## Voltage overshoot when the drift layer punches through

### Energy balance of the loop

A supply of constant voltage $V$ charges a capacitance through a loop inductance $L$. The loop has no resistance, and it starts with zero voltage on the capacitance and zero current. The capacitance is differential, $C(v)=dQ/dv$, where $v\ge 0$ is the voltage across it and $Q(0)=0$. The current is $i=dQ/dt$, and Kirchhoff's voltage law reads

$$L\frac{di}{dt}=V-v .$$

Multiplying by $i\,dt=C(v)\,dv$ and integrating from the start gives

$$\tfrac12 L i^2=G(v),\qquad G(v)=\int_0^{v}C(u)\,(V-u)\,du. \tag{1}$$

Since $C>0$, $G$ rises from zero until $v=V$ and falls afterwards. The voltage therefore climbs past $V$. If $G$ returns to zero at a finite voltage, the current vanishes there while $L\,di/dt=V-v$ is negative, so the current reverses and the voltage has its peak. The peak condition is

$$G(v_{\rm pk})=0. \tag{2}$$

It does not contain $L$. It can also be read as a balance: the energy that the inductance takes up while $v<V$ equals the energy that it gives back while $v>V$.

For a single power law, $C=Kv^{-m}$ with $0\le m<1$, the integral converges at zero voltage and

$$G(v)=K\left[\frac{V v^{1-m}}{1-m}-\frac{v^{2-m}}{2-m}\right].$$

Setting the bracket to zero at $v_{\rm pk}>0$ yields

$$v_{\rm pk}=V\,\frac{2-m}{1-m}. \tag{3}$$

A constant capacitance ($m=0$) peaks at twice the supply voltage. An abrupt junction with uniform doping and zero built-in voltage ($m=\tfrac12$) peaks at three times the supply voltage. Equation (3) requires that the same power law hold from zero volts up to the peak.

### The diode and its parallel capacitor

The supply is at 800 V. The load of the loop is a model SiC diode in parallel with a linear capacitor $C_p$, with no inductance between the two. The diode is a one-sided abrupt junction on an n-type drift layer of uniform donor density $N$, thickness $d$, area $A$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Behind the layer lies a substrate treated as a perfect conductor. The built-in voltage is set to zero, and the diode carries displacement current alone, so avalanche is excluded by premise. The parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Donor density $N$ | 8 × 10¹⁵ cm⁻³ |
| Drift layer thickness $d$ | 12 µm |
| Relative permittivity $\varepsilon_r$ | 10 |
| Junction area $A$ | 10 mm² |
| Linear capacitor $C_p$ | 1 nF |

While the depletion layer is thinner than the drift layer, its width $W$ and the junction charge $Q_j$ follow from Poisson's equation, with $q>0$ the elementary charge:

$$W=\sqrt{\frac{2\varepsilon v}{qN}},\qquad Q_j=qNAW=A\sqrt{2\varepsilon qNv}. \tag{4}$$

Differentiation gives the junction capacitance

$$C_j(v)=A\sqrt{\frac{\varepsilon qN}{2v}}=C_V\sqrt{\frac{V}{v}},\qquad C_V=C_j(V). \tag{5}$$

Here $C_V$ is 84.2 pF. The local exponent of the total capacitance at the supply voltage is

$$m_{\rm loc}=-\left.\frac{d\ln(C_p+C_j)}{d\ln v}\right|_{v=V}=\frac{C_V}{2(C_p+C_V)},$$

which equals 0.0388. The total is not a single power law, so (3) does not apply and the peak has to be found from (2).

### A wrong attempt

**This solution is wrong.** It takes the junction capacitance from (5) throughout the swing:

$$C(v)=C_p+C_V\sqrt{\frac{V}{v}}\qquad\text{for all } 0<v\le v_{\rm pk}. \tag{6}$$

Inserting this in (1) gives

$$G(v)=C_p\left(Vv-\frac{v^2}{2}\right)+C_V\sqrt V\left(2{V}\sqrt v-\frac23 v^{3/2}\right).$$

With $y=\sqrt{v_{\rm pk}/V}$ and $r=C_V/C_p$, division of $G=0$ by $C_pV^2y$ leaves

$$y-\frac{y^3}{2}+2r-\frac23 r y^2=0,$$

or, after multiplication by $-6$,

$$3y\,(y^2-2)+4r\,(y^2-3)=0.$$

The left side is $-4r$ at $y=\sqrt2$ and $3\sqrt3$ at $y=\sqrt3$, so the peak lies between the two limits, twice and three times the supply voltage. For the model it gives

$$v_{\rm pk}=Vy^2\quad\text{(wrong)},$$

which evaluates to 1657.9 V.

### The symptom

The claimed peak can be put back into (4). The depletion width at that voltage would be 15.1 µm, while the drift layer is 12 µm thick. The solution thus uses ionised donors at depths where the layer has ended. A peak between twice and three times the supply voltage does not reveal this. The width does.

### The faulty line

The faulty line is (6), specifically its range "for all $0<v\le v_{\rm pk}$". Equation (5) rests on a depletion edge that moves through uniformly doped material. The edge reaches the substrate when $W=d$, at the punch-through voltage

$$V_{\rm pt}=\frac{qNd^2}{2\varepsilon}, \tag{7}$$

which is 1040 V here. This lies above the supply voltage and below the peak. The power law therefore holds at the voltage about which the loop rings and fails during the overshoot.

### The mended derivation

**Capacitance beyond punch-through.** For $v\ge V_{\rm pt}$ the whole layer is depleted. With $x$ measured from the junction, the magnitude of the field is $E(x)=E_0-qNx/\varepsilon$ for $0\le x\le d$. Its integral over the layer is the voltage:

$$v=E_0d-\frac{qNd^2}{2\varepsilon}\quad\Rightarrow\quad E_0=\frac{v+V_{\rm pt}}{d}.$$

By Gauss's law the junction charge is $Q_j=\varepsilon AE_0$, so

$$C_j=\frac{dQ_j}{dv}=\frac{\varepsilon A}{d}\equiv C_{\rm pt}.$$

The capacitance has become constant, at 73.8 pF. Inserting (7) in (5) gives the same value at $v=V_{\rm pt}$, so the two branches join continuously:

$$C_j(v)=\begin{cases}C_{\rm pt}\sqrt{V_{\rm pt}/v}, & 0<v<V_{\rm pt},\\ C_{\rm pt}, & v\ge V_{\rm pt}.\end{cases} \tag{8}$$

**Energy integral.** For a final voltage $v\ge V_{\rm pt}$ the junction's part of $G$ consists of two pieces:

$$\int_0^{V_{\rm pt}}C_j(V-u)\,du=C_{\rm pt}\left(2VV_{\rm pt}-\frac23V_{\rm pt}^2\right),$$

$$\int_{V_{\rm pt}}^{v}C_j(V-u)\,du=C_{\rm pt}\left(Vv-\frac{v^2}{2}-VV_{\rm pt}+\frac{V_{\rm pt}^2}{2}\right).$$

Adding them and the linear capacitor's part gives

$$G(v)=(C_p+C_{\rm pt})\left(Vv-\frac{v^2}{2}\right)+C_{\rm pt}\left(VV_{\rm pt}-\frac{V_{\rm pt}^2}{6}\right).$$

**Peak.** With $\beta=C_{\rm pt}/(C_p+C_{\rm pt})$, the condition $G=0$ becomes

$$v_{\rm pk}^2-2Vv_{\rm pk}-\beta V_{\rm pt}\left(2{V}-\frac{V_{\rm pt}}{3}\right)=0.$$

The peak lies above $V$, which selects the root

$$v_{\rm pk}=V+\sqrt{V^2+\beta V_{\rm pt}\left(2{V}-\frac{V_{\rm pt}}{3}\right)}. \tag{9}$$

For the model this is 1654.2 V. It exceeds $V_{\rm pt}$, as the use of the second branch requires. Two limits check the formula. For $\beta\to0$ the linear capacitor alone remains and the peak is twice the supply voltage. For $\beta=1$ and $V_{\rm pt}$ equal to three times the supply voltage, the bare junction reaches punch-through exactly at its peak, and (9) gives $v_{\rm pk}=V_{\rm pt}$, in agreement with (3).

**When the second branch is needed.** The peak lies beyond punch-through if $G(V_{\rm pt})>0$, because $G$ is positive below the peak and negative above it. Both models share the same $G$ up to $V_{\rm pt}$, so the test can be made before either peak is computed:

$$V_{\rm pt}<\frac{6{V}(C_p+2C_{\rm pt})}{3C_p+4C_{\rm pt}}. \tag{10}$$

The right side is 1672 V for the present capacitances, and the condition is met. It tends to twice the supply voltage when $C_p$ dominates and to three times the supply voltage when $C_p=0$.

### The size of the error

Beyond $V_{\rm pt}$ the power law assigns the junction $C_{\rm pt}\sqrt{V_{\rm pt}/v}$, which is less than $C_{\rm pt}$. Since $V_{\rm pt}>V$, both models store the same energy in the inductance up to $v=V$. The smaller capacitance needs a larger voltage excursion to take this energy back, so the wrong attempt overestimates the peak.

The table compares the diode with its parallel capacitor and the same diode with $C_p=0$.

| Load of the loop | Power law throughout (wrong) | With punch-through | Error |
|---|---|---|---|
| Diode and $C_p$ | 1657.9 V | 1654.2 V | 3.7 V |
| Diode alone | 2400.0 V | 2194.8 V | 205.2 V |

With the parallel capacitor the error is 0.22 % of the correct peak. Measured against the part of the peak above twice the supply voltage, which the junction adds, it is 6.7 %. For the diode alone it is 9.3 % of the correct peak.

An expansion in $\kappa=C_{\rm pt}/C_p$ shows how the capacitor suppresses the error. Let $\delta$ be the excess of $v_{\rm pk}$ over twice the supply voltage. To first order the linear capacitor contributes $-C_pV\delta$ to $G$, and the junction contributes its integral $J$ taken up to twice the supply voltage. Hence $\delta=J/(C_pV)$. With $a=\sqrt{V_{\rm pt}/V}/\sqrt2<1$, the two models give

$$J_{\rm wrong}=\frac43\,aC_{\rm pt}V^2,\qquad J_{\rm right}=\left(2a^2-\frac23a^4\right)C_{\rm pt}V^2 .$$

The difference of the peaks is therefore, to first order in $\kappa$,

$$\Delta v_{\rm pk}=\frac{2\kappa V}{3}\,a\,(1-a)^2(2+a). \tag{11}$$

It is positive for $0<a<1$ and vanishes at $a=1$, where punch-through coincides with the unperturbed peak at twice the supply voltage. For the model, (11) gives 3.3 V, against 3.7 V from the full roots. The error is proportional to $C_{\rm pt}/C_p$ at this order: the large linear capacitor dilutes the faulty capacitance without correcting it.

How does the parallel capacitor change the gap between the wrong and the correct peak? The plot shows both peak voltages against $C_p$, with the supply held at 800 V and the diode parameters unchanged. The curves lie far apart at small $C_p$ and draw together at large $C_p$, where both approach twice the supply voltage.

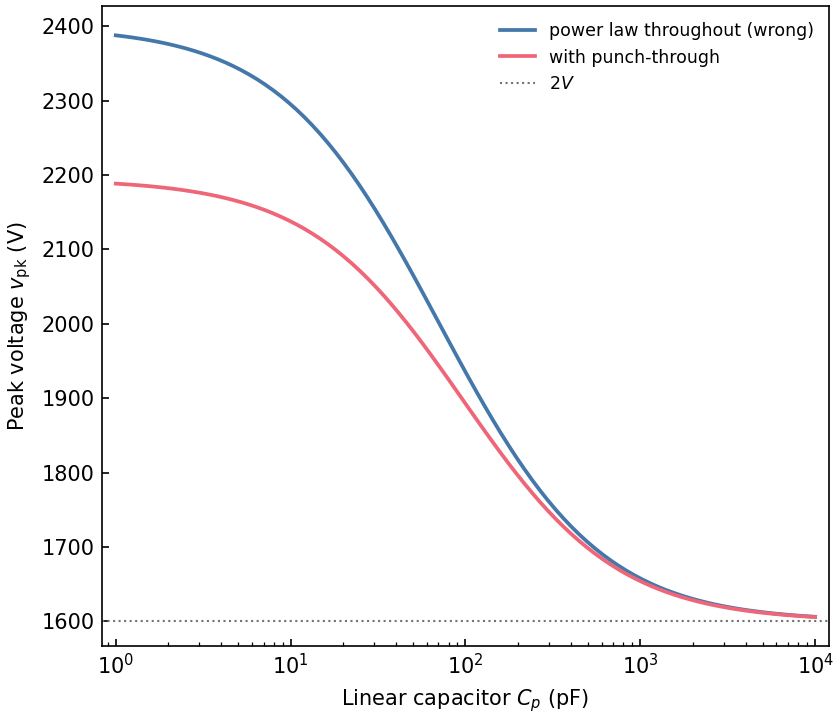

